# Extrinsic transconductance with source and drain resistance

## Premises and signs

**Student:** A p-channel fin transistor has a resistance $R_s$ between its source terminal and the channel, and a resistance $R_d$ between the channel and its drain terminal. The gate draws no current through either. Why should they change the transconductance, which is the response to the gate?

**Lecturer:** Because the channel responds to the voltages at its own ends, and those move when the current moves. We therefore need two sets of voltages. Call the terminals S, G and D, and the ends of the channel S′ and D′. The resistance $R_s$ joins S to S′, and $R_d$ joins D′ to D. With the source at the higher potential, holes travel from S to D, and I count the current $I$ as positive in that direction. The terminal voltages are

$$U=V_S-V_G,\qquad W=V_S-V_D,$$

and the internal voltages are

$$u=V_{S'}-V_G,\qquad w=V_{S'}-V_{D'}.$$

**Student:** You have reversed the order of the subscripts in $V_{GS}$ and $V_{DS}$. Doesn't that put a minus sign into the transconductance?

**Lecturer:** It puts in two, and they cancel. The current into the drain terminal is $I_D=-I$, while $V_{GS}=-U$ and $V_{DS}=-W$. Hence $\partial I_D/\partial V_{GS}=\partial I/\partial U$ and $\partial I_D/\partial V_{DS}=\partial I/\partial W$. Now the premises.

1. The device is in a steady state at fixed temperature, and no current passes through the gate or the body. By Kirchhoff's current law, the same $I$ flows through $R_s$, the channel and $R_d$.
2. The resistances are non-negative constants, independent of the current and of the gate voltage. Their sum $R_T=R_s+R_d$ is positive.
3. The channel current is a continuously differentiable function of the two internal voltages, $I=f(u,w)$. The body potential does not enter, so there is no body effect.
4. We take $W>0$. Over the internal voltages considered, $f\ge 0$, $f(u,0)=0$, and neither partial derivative of $f$ is negative.

The intrinsic transconductance and output conductance are those partial derivatives:

$$g_m=\left(\frac{\partial f}{\partial u}\right)_w,\qquad g_d=\left(\frac{\partial f}{\partial w}\right)_u. \tag{1}$$

The extrinsic ones are the derivatives taken at the terminals:

$$g_{m,\mathrm{ext}}=\left(\frac{\partial I}{\partial U}\right)_W,\qquad g_{d,\mathrm{ext}}=\left(\frac{\partial I}{\partial W}\right)_U. \tag{2}$$

## The operating point

**Student:** Then (1) and (2) differ in the variable that is changed and also in the variable that is held fixed. What connects them?

**Lecturer:** Ohm's law. Along the current the potential falls, so $V_{S'}=V_S-IR_s$ and $V_{D'}=V_D+IR_d$. Inserting these into the definitions of $u$ and $w$ gives

$$u=U-IR_s,\qquad w=W-IR_T. \tag{3}$$

The drain resistance is absent from $u$, because $u$ compares the gate with the source end of the channel. Both resistances enter $w$, because both drops are taken from the same terminal voltage $W$. Premise 3 now reads

$$I=f(U-IR_s,\;W-IR_T). \tag{4}$$

**Student:** That is circular. The current stands on both sides, and you are about to differentiate a function $I(U,W)$ that you have not shown to exist.

**Lecturer:** Then we show it first. Define

$$\Phi(I,U,W)=I-f(U-IR_s,\;W-IR_T),$$

so that an operating point is a zero of $\Phi$. Let $I$ run from $0$ to $W/R_T$, the range in which neither $I$ nor $w$ is negative. At the lower end, $\Phi=-f(U,W)\le 0$. At the upper end $w=0$, so $f$ vanishes and $\Phi=W/R_T>0$. Since $\Phi$ is continuous, the intermediate value theorem supplies a zero in this range.

**Student:** There could be several, and the current could jump between them.

**Lecturer:** The slope rules that out. By the chain rule,

$$\frac{\partial\Phi}{\partial I}=1+\Lambda,\qquad \Lambda=g_mR_s+g_dR_T. \tag{5}$$

Premises 2 and 4 make $\Lambda\ge0$, so $\Phi$ increases strictly with $I$ and has a single zero in the range. Moreover, $\Phi$ is continuously differentiable and $\partial\Phi/\partial I$ does not vanish. These are the conditions of the implicit function theorem, which makes that zero a continuously differentiable function $I(U,W)$. The derivatives in (2) therefore exist.

## The derivative

**Lecturer:** Change the terminal voltages by $dU$ and $dW$. The total differential of the channel current is

$$dI=g_m\,du+g_d\,dw,$$

and, since the resistances are constant, (3) gives

$$du=dU-R_s\,dI,\qquad dw=dW-R_T\,dI.$$

Substituting the last two relations into the first,

$$dI=g_m\,dU+g_d\,dW-(g_mR_s+g_dR_T)\,dI.$$

Collecting the terms in $dI$ on the left,

$$(1+\Lambda)\,dI=g_m\,dU+g_d\,dW. \tag{6}$$

For the extrinsic transconductance, set $dW=0$ and divide by $1+\Lambda$, which is at least 1:

$$\boxed{g_{m,\mathrm{ext}}=\frac{g_m}{1+g_mR_s+g_d\,(R_s+R_d)}} \tag{7}$$

Here $g_m$ and $g_d$ are evaluated at the internal voltages (3) of the operating point. Setting $dU=0$ in (6) instead gives

$$g_{d,\mathrm{ext}}=\frac{g_d}{1+g_mR_s+g_d\,(R_s+R_d)}. \tag{8}$$

**Student:** I object to $g_d$ in (7). You held the drain voltage fixed, so the output conductance should have nothing to act on.

**Lecturer:** I held $W$ fixed, and the channel sees $w$. A rise $dI$ of the current increases the drop across both resistors, so $dw=-R_T\,dI$, which changes the channel current by $-g_dR_T\,dI$. The same rise takes $R_s\,dI$ away from the gate drive, which changes the channel current by $-g_mR_s\,dI$. These are the two terms of $\Lambda$, and both oppose the original change. If $g_d=0$, the first mechanism is absent and (7) reduces to $g_m/(1+g_mR_s)$.

**Student:** Let me follow that feedback round the loop. The first response is $g_m\,dU$. It causes a correction $-\Lambda g_m\,dU$, which causes another, and I get the series $1-\Lambda+\Lambda^2-\cdots$. It diverges for $\Lambda\ge1$. Doesn't your formula need small resistances?

**Lecturer:** Your series is an iteration for solving the linear equation $dI=g_m\,dU-\Lambda\,dI$. Its first $n$ terms add up to

$$\frac{1-(-\Lambda)^n}{1+\Lambda},$$

which tends to $1/(1+\Lambda)$ when $\Lambda<1$. For $\Lambda\ge1$ the iteration fails to converge, but the equation keeps its single solution, which we found by division. The small quantity in the derivation is $dU$. We made no expansion in $R_s$ or $R_d$, so (7) holds for resistances of any size that meet the premises.

## A case that can be solved in closed form

**Student:** I would like to see (7) agree with a current that is found first and differentiated afterwards. And why insist on the internal voltages? I could take $g_m$ and $g_d$ from the same channel without resistors, at the same terminal voltages.

**Lecturer:** One example settles both points. Take the model channel

$$f(u,w)=k\left[(u-V_T)\,w-\frac{w^2}{2}\right],$$

with a constant $k>0$ and a threshold magnitude $V_T$. Let $R_s=R_d=R$ and $0<W<U-V_T$. Then $g_m=kw$ and $g_d=k(u-V_T-w)$. By (3), $u-V_T-w=U-V_T-W+IR$ is positive, so premise 4 is met.

With equal resistances, (3) also gives $u-w/2=U-W/2$, in which the current has cancelled. Thus $f=Gw$, where $G=k(U-V_T-W/2)$, and (4) becomes $I=G\,(W-2RI)$. Its solution is

$$I=\frac{GW}{1+2RG}.$$

Since $\partial G/\partial U=k$, direct differentiation yields

$$\left(\frac{\partial I}{\partial U}\right)_W=\frac{kW}{(1+2RG)^2}. \tag{9}$$

**Student:** That denominator is squared, and the one in (7) is not.

**Lecturer:** Evaluate (7) to see where the second factor comes from. Write $g_d=G-kw/2$. Then

$$1+\Lambda=1+kwR+2R\left(G-\frac{kw}{2}\right)=1+2RG.$$

The internal drain voltage is $w=W-2RI=W/(1+2RG)$, so the numerator is $g_m=kW/(1+2RG)$. Their quotient is (9). One factor comes from the feedback, and the other from the shift of the operating point.

Your substitution would put $w=W$ and $u=U$. The denominator would again be $1+2RG$, but the numerator would be $kW$, and your answer would be too large by the factor $1+2RG$.

## Consequences

**Student:** Your example has equal resistances. In (7) they enter unequally. How much more does an ohm at the source cost than an ohm at the drain?

**Lecturer:** Suppose $g_m$ and $g_d$ are both positive, and define the intrinsic voltage gain $A=g_m/g_d$. The reciprocal of (7) is

$$\frac{1}{g_{m,\mathrm{ext}}}=\frac{1}{g_m}+\left(1+\frac1A\right)R_s+\frac{R_d}{A}. \tag{10}$$

Compare devices at the same internal voltages, adjusting the terminal voltages according to (3), so that $g_m$ and $A$ stay fixed. An ohm at the source then adds $A+1$ times as much to $1/g_{m,\mathrm{ext}}$ as an ohm at the drain.

Equation (10) also gives two bounds. Its right side exceeds $1/g_m$, and it exceeds $R_s$. Hence $g_{m,\mathrm{ext}}<g_m$ and, for $R_s>0$, $g_{m,\mathrm{ext}}<1/R_s$, however large the intrinsic transconductance is made.

**Student:** Then the voltage gain must fall along with the transconductance.

**Lecturer:** At a given internal operating point it does not. Equations (7) and (8) share their denominator, so

$$\frac{g_{m,\mathrm{ext}}}{g_{d,\mathrm{ext}}}=\frac{g_m}{g_d}=A.$$

By (6), this ratio is $-dW/dU$ at constant current. When the current is constant, so are the drops across the resistors, and the internal voltages change by the same amounts as the terminal voltages.

**Student:** Suppose I know the two resistances and the two terminal derivatives, but not $f$. Equation (7) has two unknowns, $g_m$ and $g_d$. Can I recover either?

**Lecturer:** You can recover both by using (8) as well. Multiply (7) by $R_s$ and (8) by $R_T$, and add. The sum is $\Lambda/(1+\Lambda)$, so

$$1-g_{m,\mathrm{ext}}R_s-g_{d,\mathrm{ext}}R_T=\frac{1}{1+\Lambda}.$$

Dividing (7) by this relation gives

$$g_m=\frac{g_{m,\mathrm{ext}}}{1-g_{m,\mathrm{ext}}R_s-g_{d,\mathrm{ext}}R_T}, \tag{11}$$

and $g_d$ follows with $g_{d,\mathrm{ext}}$ in the numerator. These values belong to the internal voltages (3).

## Relaxing two premises

**Student:** You removed the body effect by decree. If I tie the body to the source terminal, is the decree still needed?

**Lecturer:** It is, because the channel sees the body from S′. Let the current be $f(u,w,b)$, with

$$b=V_{S'}-V_B=(V_S-V_B)-IR_s$$

and $g_b=\partial f/\partial b\ge0$. With $V_S-V_B$ held fixed, at zero or at any other value, $db=-R_s\,dI$. The differential of the current gains the term $-g_bR_s\,dI$, and collecting terms as before gives

$$g_{m,\mathrm{ext}}=\frac{g_m}{1+(g_m+g_b)R_s+g_dR_T}. \tag{12}$$

For the same $g_m$ and $g_d$, the value (7) exceeds (12) by the fraction $g_bR_s/(1+\Lambda)$. The condition for dropping the body effect is therefore $g_bR_s\ll1+\Lambda$.

**Student:** And if the contacts are not ohmic? A large resistance need not be a linear one.

**Lecturer:** Replace premise 2 by drops $\varphi_s(I)$ and $\varphi_d(I)$ that vanish at zero current, are continuously differentiable and increasing, and do not depend on the gate voltage. Then $u=U-\varphi_s(I)$ and $w=W-\varphi_s(I)-\varphi_d(I)$. Their differentials have the same form as before, with the slopes $\varphi_s'(I)$ and $\varphi_d'(I)$ in place of $R_s$ and $R_d$. Equation (7) thus holds with these differential resistances, while the operating point is set by the full drops.

## A SiGe p-channel fin with high contact resistance

**Student:** Give me a fin in which the contacts dominate the series resistance. I still suspect that the $g_d$ term is too small to keep.

**Lecturer:** Take a model of a single SiGe p-channel fin that obeys premises 1 to 4. Its current law and all its parameters are assumed, so the results belong to the model. The current law is

$$f(u,w)=K\,(u-V_T+\sigma w)\tanh\frac{w}{V_0},\qquad K=(2H+t)\,C\,v_0,$$

for $u>V_T$ and $w\ge0$. The gate covers two sidewalls of height $H$ and a top of width $t$. The factor $C$ is the gate capacitance per area, $v_0$ is a limiting hole velocity, $\sigma$ describes the lowering of the threshold by the drain, and $V_0$ sets the onset of saturation.

The assumed channel parameters are $H$ = 50 nm, $t$ = 6 nm, $C$ = 0.025 F/m², $v_0$ = 6 × 10⁴ m/s, $V_T$ = 0.25 V, $\sigma$ = 0.05 and $V_0$ = 0.2 V. They give $K$ = 159 µS.

Each contact has an assumed specific resistivity $\rho_c$ = 2 × 10⁻⁸ Ω cm² and an assumed area $A_c$ = 1000 nm², crossed by a uniform current density. Its resistance is $\rho_c/A_c$ = 2000 Ω. An assumed access resistance of 200 Ω lies in series on each side, so $R_s=R_d$ = 2200 Ω.

We apply $U$ = 0.7 V and $W$ = 0.7 V. As $I$ runs from $0$ to $W/R_T$, the lowest value of $u$ is 0.35 V, which is above $V_T$. Equation (1) gives

$$g_m=K\tanh\frac{w}{V_0},\qquad g_d=K\left[\sigma\tanh\frac{w}{V_0}+\frac{u-V_T+\sigma w}{V_0\cosh^2(w/V_0)}\right].$$

Neither is negative in that range, so (4) has a single root there. Solving for it numerically and evaluating (7) gives these values.

| Quantity | Value |
|---|---|
| Current $I$ | 54.9 µA |
| Internal gate drive $u$ | 0.579 V |
| Internal drain voltage $w$ | 0.459 V |
| $g_m$ | 156 µS |
| $g_d$ | 19.0 µS |
| $g_mR_s$ | 0.343 |
| $g_d(R_s+R_d)$ | 0.0835 |
| $1+\Lambda$ | 1.43 |
| $g_{m,\mathrm{ext}}$ | 109 µS |

**Student:** That last entry uses the formula under dispute. What does the current itself do when the gate voltage moves?

**Lecturer:** Solve (4) again with $U$ raised and lowered by 1 mV, keeping $W$ fixed. The difference of the two currents, divided by the difference of the two gate voltages, is 109.23 µS. Equation (7) gives 109.23 µS.

As for your suspicion, the $g_d$ term is the smaller of the two, but leaving it out gives 116 µS, which is too high by 6.2 percent.

**Student:** And how much transconductance has this fin lost, compared with the same fin without resistors at the same terminal voltages?

**Lecturer:** Without resistors it would have $K\tanh(W/V_0)$ = 159 µS. The shift of the operating point multiplies that by 0.982, and the feedback multiplies it by a further $1/(1+\Lambda)$ = 0.701. The feedback is thus the larger cause of the loss, and the model fin delivers 109 µS at its terminals, or 68.8 percent of the transconductance it would have without source and drain resistance.

The terminal transconductance falls steadily as the contact resistivity $\rho_c$ rises, here at $U$ = 0.7 V and $W$ = 0.7 V with the other parameters of the fin unchanged. Up to the assumed $\rho_c$ = 2 × 10⁻⁸ Ω cm², the intrinsic $g_m$ stays close to its value without resistors and the loss is almost all feedback; at higher resistivity the drops push the channel out of saturation, and $g_m$ falls too. There $g_d$ grows, and the curve that omits its term is too high by an increasing factor.

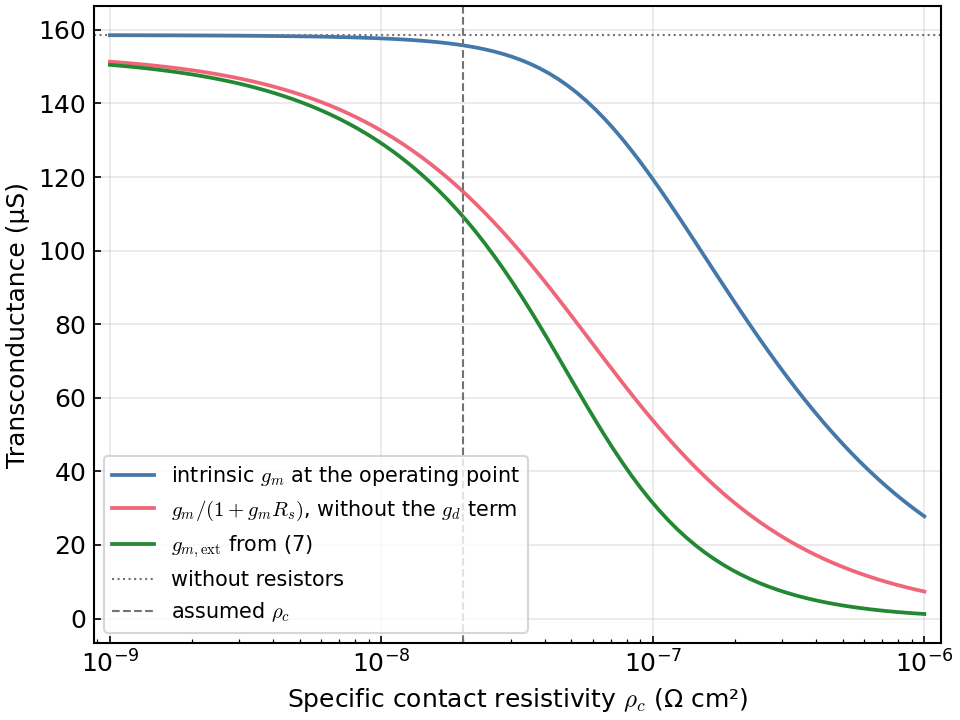

